\section*{Gauss--Bonnet theorem and the ring counts of a carbon torus}

\subsection*{Statement}

A smooth, closed, connected, orientable surface of genus $g$, Euler characteristic $\chi=2-2g$ and Gaussian curvature $K$ obeys
\begin{equation}
\int K\,dA=2\pi\chi=4\pi(1-g). \label{gb}
\end{equation}
Let it carry an sp$^2$ net in which each atom has three bonds and each ring bounds a disc. The numbers $N_n$ of $n$-membered rings satisfy
\begin{equation}
\sum_n(6-n)N_n=6\chi . \label{rings}
\end{equation}
To assign curvature to the net, replace each atom by a flat equilateral triangle with corners at the centres of its three rings. An $n$-ring then carries $(6-n)\pi/3$: a pentagon $\pi/3$, a heptagon $-\pi/3$.

Take a disc of five-, six- and seven-membered rings with $p$ more pentagons than heptagons, $1\le p\le5$. If hexagons continue it into a circular cone, the full apex angle $\theta$ obeys
\begin{equation}
\sin(\theta/2)=1-p/6 . \label{cone}
\end{equation}

\subsection*{Question and answer}

A model carbon torus has an assumed centre-line radius $R=2$ nm, tube radius $r=0.5$ nm and bond length $d=0.14$ nm. As the model's premise, its net has the area of the smooth surface, one pentagon per $\pi/3$ of positive integrated curvature, one heptagon per $-\pi/3$ of negative integrated curvature, and hexagons elsewhere. What follows from (a) thickening the tube, (b) grooving it, (c) adding a handle, and (d) adding a heptagon to a patch continued into a cone?

Thickening leaves the number of pentagon--heptagon pairs unchanged, a groove raises it, a handle requires an excess of heptagons, and the added heptagon opens the cone.

\subsection*{Proof}

The local Gauss--Bonnet theorem for a disc whose boundary has geodesic curvature $k_g$ and exterior corner angles $\epsilon_i$ reads
\begin{equation}
\int K\,dA+\oint k_g\,ds+\sum_i\epsilon_i=2\pi . \label{local}
\end{equation}
A geodesic triangle therefore holds curvature equal to its angle sum minus $\pi$. For a geodesic triangulation with $V$ vertices, $E$ edges and $F$ faces, the total is $2\pi V-\pi F$. Since $F=2E/3$, this equals $2\pi(V-E+F)=2\pi\chi$, proving \eqref{gb}.

Now let $V$, $E$, $F$ count atoms, bonds and rings. Then $V=2E/3$ and $\sum_n nN_n=2E$, so $\sum_n(6-n)N_n=6F-2E=6(V-E+F)$, proving \eqref{rings}. At the centre of an $n$-ring, $n$ triangles meet and leave the angle deficit $2\pi-n\pi/3$, which is the curvature concentrated there.

On the cone, a circle at slant distance $\ell$ has $k_g=1/\ell$ and length $2\pi\ell\sin(\theta/2)$. Equation \eqref{local} gives $p\pi/3+2\pi\sin(\theta/2)=2\pi$, proving \eqref{cone}.

\subsection*{Reference torus}

A surface of revolution with azimuth $\phi$, profile arc length $s$ and distance $\rho(s)$ from the axis has the metric $ds^2+\rho^2d\phi^2$ and $K=-\rho''/\rho$. Let $\psi$ be the angle of the outward normal, measured upward from the radial direction, and orient $s$ so that $\rho'=-\sin\psi$. Then
\begin{equation}
K\,dA=d(\sin\psi)\,d\phi . \label{band}
\end{equation}
For the circular profile, $s=r\psi$ and $\rho=R+r\cos\psi$ with $r<R$, so the outer and inner equators have
\begin{equation}
K_{\rm out}=\frac{1}{r(R+r)},\qquad K_{\rm in}=-\frac{1}{r(R-r)} . \label{equators}
\end{equation}
By \eqref{band} the outer half, $|\psi|<\pi/2$, holds $4\pi$ and the inner half $-4\pi$. The model thus has $N_5=N_7=12$.

\subsection*{Responses}

\paragraph{(a) Thicker tube at fixed $R$.}
The normal sweeps the same directions as before, so the pair count should stay fixed and the added area should become hexagons. Both principal curvatures at the outer equator weaken. At the inner equator the profile flattens while the hole tightens, so either sign is possible.

The area is $4\pi^2Rr$, each atom occupies $(3\sqrt{3}/4)d^2$, and $\chi=0$ gives $F=V/2$. Hence
\begin{equation}
\Delta N_6=\frac{8\pi^2}{3\sqrt{3}}\frac{R\,\Delta r}{d^2}.
\end{equation}
Raising $r$ by 20\% adds about 155 hexagons and no pairs. By \eqref{equators}, $K_{\rm out}$ falls by 19.9\% and $|K_{\rm in}|$ by 10.7\%. Because $r(R-r)$ peaks at $r=R/2$, the inner response reverses there: from an assumed $r=1.25$ nm, the same relative increase raises $|K_{\rm in}|$ by 25\%.

Compared with $K_{\rm out}$, which falls steadily as the tube thickens, $|K_{\rm in}|$ is always larger and passes through a minimum, as the figure shows by plotting both from \eqref{equators} against $r$ at fixed $R=2$ nm. The minimum, $4/R^2=1.0$ nm$^{-2}$, lies at $r=R/2$. The reference torus, with $r=0.5$ nm, is on the thin side, where both curvatures weaken; beyond the minimum the tightening hole drives $|K_{\rm in}|$ up again.

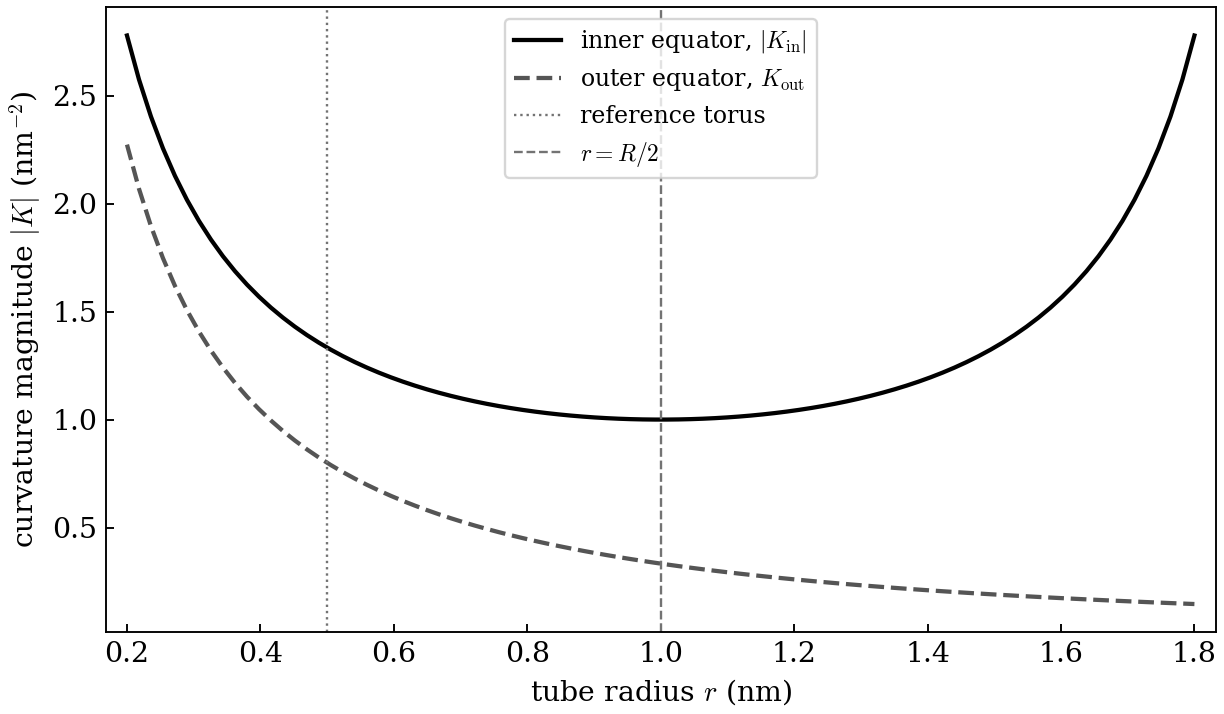

\paragraph{(b) Groove along the outer equator.}
The groove floor is saddle-shaped and needs heptagons. The total curvature stays zero, so the rims must gain as many pentagons.

Let $\psi$ rise from $-\pi/2$ to $\beta$, fall to $-\beta$ across the groove, and rise to $\pi/2$, with $0<\beta<\pi/2$. By \eqref{band} each rising stretch holds $2\pi(1+\sin\beta)$ and the floor $-4\pi\sin\beta$. Therefore
\begin{equation}
N_5=N_7=12(1+\sin\beta)
\end{equation}
for tilts that make this an integer. A wall tilt $\beta=30^\circ$ adds 6 pairs, giving 18; depth and width enter through $\beta$ alone.

\paragraph{(c) Second handle.}
Removing two discs and joining their edges by a tube lowers $\chi$ by 2. The total curvature drops by $4\pi$, which favours heptagons. For rings of five, six and seven atoms, \eqref{rings} gives
\begin{equation}
N_7-N_5=12(g-1).
\end{equation}
At fixed pentagon count, going from $g=1$ to $g=2$ raises $N_7$ from 12 to 24.

\paragraph{(d) Heptagon added to a conical patch.}
A heptagon cancels the deficit of one pentagon and lengthens each surrounding circle, so the cone should open. From \eqref{cone},
\begin{equation}
\Delta\theta=2\arcsin\frac{7-p}{6}-2\arcsin\frac{6-p}{6}>0 .
\end{equation}
For a patch with $p=2$, the apex angle grows from $83.6^\circ$ to $112.9^\circ$, by $29.3^\circ$. Adding a complete pentagon--heptagon pair leaves $p$, and hence $\theta$, unchanged.